Question: Does the 20√2 in the threefold crystal-field operator survive on a spinel B site?

I am setting up a crystal-field Hamiltonian for Co²⁺ (3d⁷, term ⁴F) on the B site of spinel GeCo₂O₄. With z along a fourfold axis I have the cubic combinations of Stevens operators

O₄⁰ + 5O₄⁴ and O₆⁰ − 21O₆⁴.

With z along [111] they become

−(2/3)(O₄⁰ ± 20√2 O₄³) and (16/9)(O₆⁰ ∓ (35√2/4)O₆³ + (77/8)O₆⁶).

The oxygen cage I want to describe has a threefold axis but no fourfold one. At which step does the derivation need full cubic symmetry? What is the first correction without it, and how large is it? Can I keep the 20√2 and just add an O₂⁰ term?

Answer

Cubic symmetry is needed in the first step, where the list of allowed terms is drawn up. The rotation to [111] is algebra and assumes nothing about the site. Without the fourfold axis, two things happen at first order in the distortion: an O₂⁰ term appears, and the ratio 20√2 changes. Both split the lowest orbital triplet. I derive them for a model cage of six equal ligands and then put in assumed parameters, so the numbers at the end belong to the model and are not properties of GeCo₂O₄.

1. Conventions

X, Y, Z are coordinates along the cube axes, and x, y, z are those of the frame in which the operators are written. With r² = x² + y² + z², the harmonic polynomials pₖᵐ of rank k and order m that we need are

p₂⁰ = 3z² − r²
p₄⁰ = 35z⁴ − 30z²r² + 3r⁴
p₄³ = z(x³ − 3xy²)
p₄⁴ = x⁴ − 6x²y² + y⁴
p₆⁰ = 231z⁶ − 315z⁴r² + 105z²r⁴ − 5r⁶
p₆³ = (11z² − 3r²) p₄³
p₆⁴ = (11z² − r²) p₄⁴
p₆⁶ = x⁶ − 15x⁴y² + 15x²y⁴ − y⁶.

The crystal field is a one-electron potential energy, averaged over the radial function of the shell. It is then a function of direction, V = Σ Aₖᵐ pₖᵐ at r = 1. I keep ranks up to 6 and drop the constant. Angular momenta are in units of ħ, and states carry Condon–Shortley phases.

By the Wigner–Eckart theorem, within a term of fixed L the sum of pₖᵐ over the electrons equals a constant times the Stevens operator Oₖᵐ. The constant depends on k but not on m or on the frame. A linear identity between polynomials of one rank is therefore also an identity between the operators.

2. Where the cubic symmetry enters

First let x, y, z be X, Y, Z. Inversion removes the odd ranks. The fourfold axis along Z restricts m to 0 and 4, and the mirror Y → −Y removes the partners of the polynomials that go as sin mφ, with φ the azimuth. This leaves p₂⁰, p₄⁰, p₄⁴, p₆⁰ and p₆⁴. This is the step that uses the fourfold axis.

The threefold axis along [111] permutes X, Y and Z, so each rank must have the same value at the unit vectors along Z and along X. For p₂⁰ these values are 2 and −1, so rank 2 is absent. For p₄⁰ + c p₄⁴ they are 8 and 3 + c, so c = 5. For p₆⁰ + c p₆⁴ they are 16 and −5 − c, so c = −21. Multiplying out shows that both combinations have the full cubic symmetry:

K₄ = p₄⁰ + 5p₄⁴ = 20(X⁴ + Y⁴ + Z⁴) − 12r⁴,   (1)

K₆ = p₆⁰ − 21p₆⁴ = 1848X²Y²Z² + 84(X⁴ + Y⁴ + Z⁴)r² − 68r⁶.   (2)

Now put z along [1, 1, 1], x along [−1, −1, 2] and y along [1, −1, 0]. The threefold axis restricts m to multiples of 3, and the mirror X ↔ Y is y → −y. Together with inversion these operations generate the group D₃d, which allows six terms: p₂⁰, p₄⁰, p₄³, p₆⁰, p₆³ and p₆⁶. To expand K₄ and K₆ in them, evaluate both sides at three unit vectors.

Along z: K₄ = −16/3, K₆ = 256/9, p₄⁰ = 8, p₆⁰ = 16, and the terms with m ≠ 0 vanish.

Along y: K₆ = −26, p₆⁰ = −5, p₆³ = 0, p₆⁶ = −1.

Along Z: K₄ = 8, K₆ = 16, p₄⁰ = −28/9, p₄³ = 2√2/9, p₆⁰ = 32/9, p₆³ = 4√2/27, p₆⁶ = 8/27.

The first direction gives the prefactors, the second the coefficient of p₆⁶, and the third those of p₄³ and p₆³:

K₄ = −(2/3)(p₄⁰ − 20√2 p₄³),   (3)

K₆ = (16/9)(p₆⁰ + (35√2/4)p₆³ + (77/8)p₆⁶).   (4)

These are your formulas with the lower signs. A half turn about z puts x along [1, 1, −2], reverses the polynomials with m = 3 and gives the upper signs. I keep x along [−1, −1, 2].

Cubic symmetry thus reduces the six coefficients of D₃d to two. It imposes four conditions: A₂⁰ = 0, one ratio at rank 4 and two ratios at rank 6. For example, in the threefold frame p₂⁰ = 2(XY + YZ + ZX). This is unchanged by permutations of X, Y and Z, and it is the quarter turn about Z that forbids it.

3. Dropping the fourfold axis

As the model of the B site, take six ligands at ±a(w, w, ¼ − w) and at the cyclic permutations of these coordinates. Here a is the cubic lattice constant and w = u − ¼, where u is the oxygen parameter in the convention in which u = ¼ gives a regular octahedron. All six bonds have the same length, and the cage keeps the symmetry D₃d.

The ligand at a(w, w, ¼ − w) has x = a(1 − 8w)/(2√6), y = 0 and z = a(1 + 4w)/(4√3). For small w, three ligands therefore lie at azimuths 0°, 120° and 240° and at a polar angle θ given by

tan θ = √2 (1 − 8w)/(1 + 4w).   (5)

The other three are their images under inversion. The regular octahedron has θ = θ₀, with cos θ₀ = 1/√3. Write δ = θ − θ₀. Since tan θ changes by −12√2 w and its derivative at θ₀ is 3, to first order

δ = −4√2 w.   (6)

A positive δ flattens the cage along [111].

Assume that the potentials of the ligands add and that each is symmetric about its bond. One ligand then contributes Σ vₖ Pₖ(cos γ), where Pₖ is a Legendre polynomial and γ is the angle between the electron's direction and the bond. The energies vₖ are taken at the actual bond length, so any change of that length with w is already contained in them.

The addition theorem of spherical harmonics expands Pₖ(cos γ) in products of a harmonic at the electron's direction and the same harmonic at the ligand's direction. In the sum over the cage, the odd ranks and the orders that are not multiples of 3 cancel, and each remaining term is six times that of one ligand. The result is

A₂⁰ = 3v₂ P₂(cos θ)
A₄⁰ = (3/4)v₄ P₄(cos θ)
A₄³ = (105/4)v₄ sin³θ cos θ
A₆⁰ = (3/8)v₆ P₆(cos θ)
A₆³ = (315/64)v₆ sin³θ cos θ (11cos²θ − 3)
A₆⁶ = (693/256)v₆ sin⁶θ.   (7)

At θ₀ we have A₂⁰ = 0, A₄⁰ = −(7/24)v₄ and A₄³ = (35√2/6)v₄, and all three ratios are those of (3) and (4).

Now differentiate at θ₀. The derivative of P₂(cos θ) with respect to θ is −√2. The logarithmic derivatives of A₄⁰ and A₄³ are −10√2/7 and √2/2. Those of A₆⁰, A₆³ and A₆⁶ are 21√2/4, −21√2/2 and 3√2. To first order, the four cubic conditions are replaced by

A₂⁰ = −3√2 v₂ δ
A₄³/A₄⁰ = −20√2 [1 + (27√2/14)δ]
A₆³/A₆⁰ = (35√2/4)[1 − (63√2/4)δ]
A₆⁶/A₆⁰ = (77/8)[1 − (9√2/4)δ].   (8)

This is the first correction to your formulas. All four conditions are broken at the same order in δ. The three ratios are fixed by the geometry of the cage, because vₖ cancels from them.

4. The correction as an operator in the ⁴F term

Confine the states to the ⁴F term of d⁷, with L = 3 and S = 3/2. A product of two d orbitals contains no rank above 4, so rank 6 has no matrix elements and drops out. For L = 3 the remaining operators are

O₂⁰ = 3Lz² − 12
O₄⁰ = 35Lz⁴ − 335Lz² + 360
O₄³ = ¼[Lz(L₊³ + L₋³) + (L₊³ + L₋³)Lz].

In the eigenstates |M⟩ of Lz, with |M| = 0, 1, 2, 3 in turn, O₂⁰ has the values −12, −9, 0, 15 and O₄⁰ has the values 360, 60, −420, 180. The operator O₄³ is real and symmetric, with

⟨3|O₄³|0⟩ = −⟨−3|O₄³|0⟩ = 9√5,
⟨2|O₄³|−1⟩ = −⟨−2|O₄³|1⟩ = 3√10.

The Wigner–Eckart constants α (rank 2) and β (rank 4) follow from the state with M = 3 and Sz = 3/2. It has five spin-up electrons, whose total density is spherical, and two spin-down electrons with orbital projections 2 and 1. In these two orbitals the averages of p₂⁰ are −4/7 and 2/7, and those of p₄⁰ are 8/21 and −32/21. Hence 15α = −2/7 and 180β = −8/7, which gives α = −2/105 and β = −2/315. The Hamiltonian is

H = B₂⁰O₂⁰ + B₄⁰O₄⁰ + B₄³O₄³, with B₂⁰ = αA₂⁰ and B₄ᵐ = βA₄ᵐ.   (9)

Define Dq = v₄/6, and take v₂ and v₄ positive, as for ligands that repel the electrons. Expanding (9) with the coefficients (7) gives H = H₀ + H₁ to first order in δ, where

H₀ = (Dq/90)(O₄⁰ − 20√2 O₄³),   (10)

H₁ = δ[(2√2/35)v₂ O₂⁰ − (√2/63)Dq (O₄⁰ + 7√2 O₄³)].   (11)

The rank-4 part of H₁ is a new combination. From the matrix elements above, the trace of (O₄⁰)² is 280 times that of (O₄³)², and the trace of O₄⁰O₄³ is zero. Because 20√2 × 7√2 = 280, the product of O₄⁰ − 20√2 O₄³ and O₄⁰ + 7√2 O₄³ has zero trace. The correction is orthogonal to the cubic operator, and a change of Dq cannot absorb it.

5. Splitting of the lowest triplet

H₀ couples states whose M differ by 3, so it falls into small blocks. I write matrices row by row, here in units of Dq.

On |2⟩ and |−1⟩ the block has the rows (−14/3, −4√5/3) and (−4√5/3, 2/3), with eigenvalues −6 and 2. On |−2⟩ and |1⟩ it is the same, with the off-diagonal sign reversed. On |0⟩ and (|3⟩ − |−3⟩)/√2 it has the rows (4, −4√5) and (−4√5, 2), with eigenvalues −6 and 12. The remaining state, (|3⟩ + |−3⟩)/√2, has eigenvalue 2.

The lowest level is thus a triplet, ⁴T₁, at −6Dq, and the next level lies 8Dq above it. The orbital states of the triplet are

|t₊⟩ = √(5/6)|−2⟩ − √(1/6)|1⟩
|t₀⟩ = (2/3)|0⟩ + (√10/6)(|3⟩ − |−3⟩)
|t₋⟩ = −√(5/6)|2⟩ − √(1/6)|−1⟩.   (12)

In these states Lz has the values −3/2, 0 and 3/2, and ⟨t₊|L₊|t₀⟩ = ⟨t₀|L₊|t₋⟩ = −(3/2)√2. Within the triplet, therefore, L acts as −(3/2)ℓ. Here ℓ is an effective angular momentum of magnitude 1, and the states (12) have ℓz = 1, 0 and −1.

The three states lie in different blocks, so H₁ is diagonal in them. In |t₊⟩ and |t₋⟩ the averages of O₂⁰, O₄⁰ and O₄³ are −3/2, −340 and 5√2. In |t₀⟩ they are 3, 260 and 20√2. The two operators in (11) then act within the triplet as

O₂⁰ → −(9/2)(ℓz² − 2/3),
O₄⁰ + 7√2 O₄³ → −810(ℓz² − 2/3).   (13)

If H₁ is small compared with the gap 8Dq, first-order degenerate perturbation theory applies and gives

H₁ → Δ(ℓz² − 2/3), with Δ = (9√2/35)(50Dq − v₂)δ.   (14)

Δ is the energy of the orbital doublet minus that of the orbital singlet. The term in Dq comes from the change of the ratio 20√2, and the term in v₂ comes from O₂⁰. They have opposite signs, and the rank-4 term is the larger one when v₂ < 50Dq.

6. Effect on the ground Kramers doublet

Let ζ > 0 be the one-electron spin–orbit constant. Within the term the coupling is λL·S. In the state with M = 3 and Sz = 3/2, the five spin-up electrons contribute nothing to its average, and the two spin-down electrons contribute −(3/2)ζ. Equating this to (9/2)λ gives λ = −ζ/3.

Assume that the spin–orbit coupling is also small compared with 8Dq, and project it on the triplet. The twelve states of ℓ = 1 and S = 3/2 are then governed by

(ζ/2)ℓ·S + Δ(ℓz² − 2/3).

At Δ = 0 the operator ℓ·S has the eigenvalues −5/2, −1 and 3/2, for total angular momentum 1/2, 3/2 and 5/2. The ground level is a doublet, and the next level lies 3ζ/4 above it.

For Δ ≠ 0 the sum ℓz + Sz is still conserved. In the basis |ℓz, Sz⟩, write one member of the doublet as

c₁|−1, 3/2⟩ + c₂|0, 1/2⟩ + c₃|1, −1/2⟩.

Its partner has the same coefficients, with all projections reversed. Put η = 2Δ/ζ. In units of ζ/2, and without the constant, the Hamiltonian on these three states has the rows

(−3/2 + η, √(3/2), 0)
(√(3/2), 0, √2)
(0, √2, −1/2 + η).   (15)

Take the electron's spin g factor as 2. The Zeeman operator L + 2S then becomes −(3/2)ℓ + 2S. Define g∥ as twice the average of its z component in the state above, and g⊥ as twice the matrix element of its x component between the partners. This gives

g∥ = 9c₁² + 2c₂² − 5c₃²,
g⊥ = 4√3 c₁c₃ + 4c₂² − 3√2 c₂c₃.   (16)

At η = 0 the lowest eigenvector of (15) is (1/√2, −1/√3, 1/√6), and both g factors equal 13/3. To first order the lowest eigenvalue is ε = −5/2 + (c₁² + c₃²)η = −5/2 + 2η/3. The first and third rows of (15) give

c₁/c₂ = √(3/2)/(ε + 3/2 − η) and c₃/c₂ = √2/(ε + 1/2 − η).

Expanding these ratios in η and normalising, we find

c₁ = (1 − 5η/36)/√2, c₂ = −(1 + 7η/36)/√3, c₃ = (1 + η/36)/√6.

Inserting them in (16) gives, to first order,

g∥ = 13/3 − (28/27)η and g⊥ = 13/3 + (14/27)η.   (17)

With (14) and (6), the anisotropy is

g⊥ − g∥ = (28/9)Δ/ζ = −(32/5)(50Dq − v₂)w/ζ.   (18)

The premises of (18) are six equal, additive, axially symmetric ligands, states confined to ⁴F, projection on the triplet, and first order in δ and η.

7. How large it is in the model B site

Take the assumed parameters u = 0.248, Dq = 100 meV, v₂ = 1500 meV and ζ = 60 meV.

In each line below, the first value comes from the first-order formulas (6), (8), (11), (14) and (17). The value in brackets is obtained without expanding in w or η. For it, θ is taken from (5), Δ from the two lowest levels of the 7 × 7 matrix (9), and the g factors from (16) with the lowest eigenvector of (15) at that Δ.

Distortion angle δ: 0.648° (0.643°)
B₂⁰: 1.37 meV (1.35 meV)
B₄³/B₄⁰: −29.16 (−29.19), against the cubic value −28.28
Splitting Δ: 14.4 meV (14.9 meV)
g∥: 3.84 (3.83), against the cubic value 4.33
g⊥: 4.58 (4.57)
g⊥ − g∥: 0.747 (0.738)

At first order the ratio 20√2 changes by 3.1%, and Δ is 1.8% of the cubic gap 8Dq. The ground doublet, however, responds to Δ on the scale of the spin–orbit gap 3ζ/4 = 45 meV, and Δ is 32% of that. The anisotropy g⊥ − g∥ accordingly reaches 17% of the cubic g factor, which is 5.6 times the relative change of the ratio.

8. Can you keep 20√2 and add O₂⁰?

By (13), both parts of the correction are proportional to the same operator within the triplet. If you treat the coefficient of O₂⁰ as a free parameter, you can therefore reproduce the first-order splitting, and with it (17), while keeping the cubic ratio. The coefficient you need is

B₂⁰(fit) = −2Δ/9 = (1 − 50Dq/v₂)B₂⁰.   (19)

This is not the rank-2 coefficient of the potential. In the model it is −3.20 meV, whereas B₂⁰ is 1.37 meV.

If you instead compute B₂⁰ from the geometry, you must also correct the ratio. In the model, the change of the ratio contributes 20.6 meV to Δ, and O₂⁰ contributes −6.17 meV. Keeping 20√2 would leave the second contribution alone and give the wrong sign for both Δ and g⊥ − g∥.

The oxygen parameter u is varied in the figure at fixed Dq = 100 meV and v₂ = 1500 meV, and Δ from the 7 × 7 matrix (9) is compared with the first-order result (14) and its two contributions. The first-order result stays close to the full one, and both change sign at the regular octahedron, u = ¼. The O₂⁰ term alone gives the wrong sign on both sides, for a flattened cage (u < ¼) as well as for an elongated one (u > ¼).

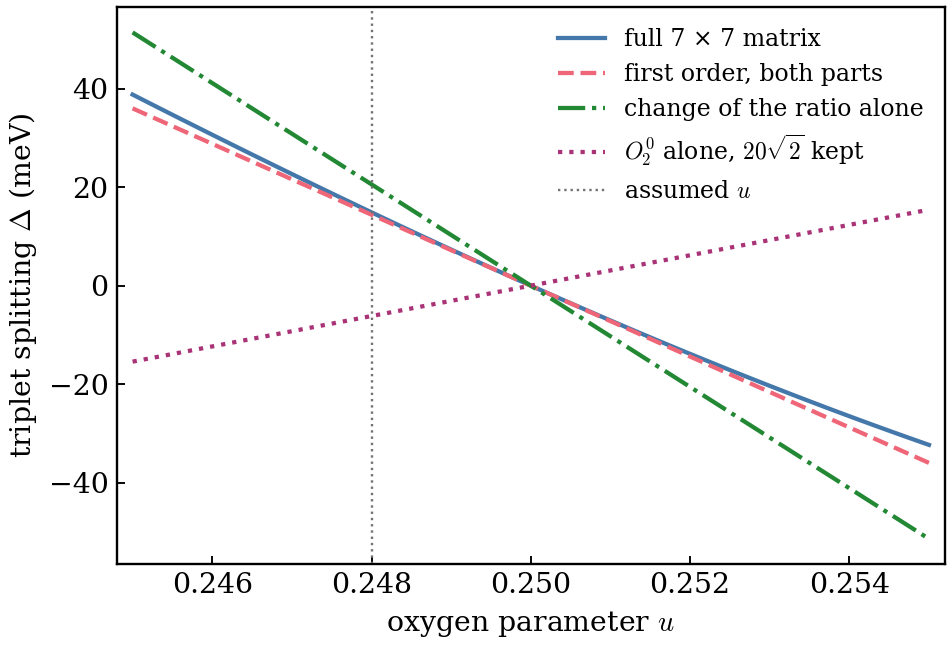

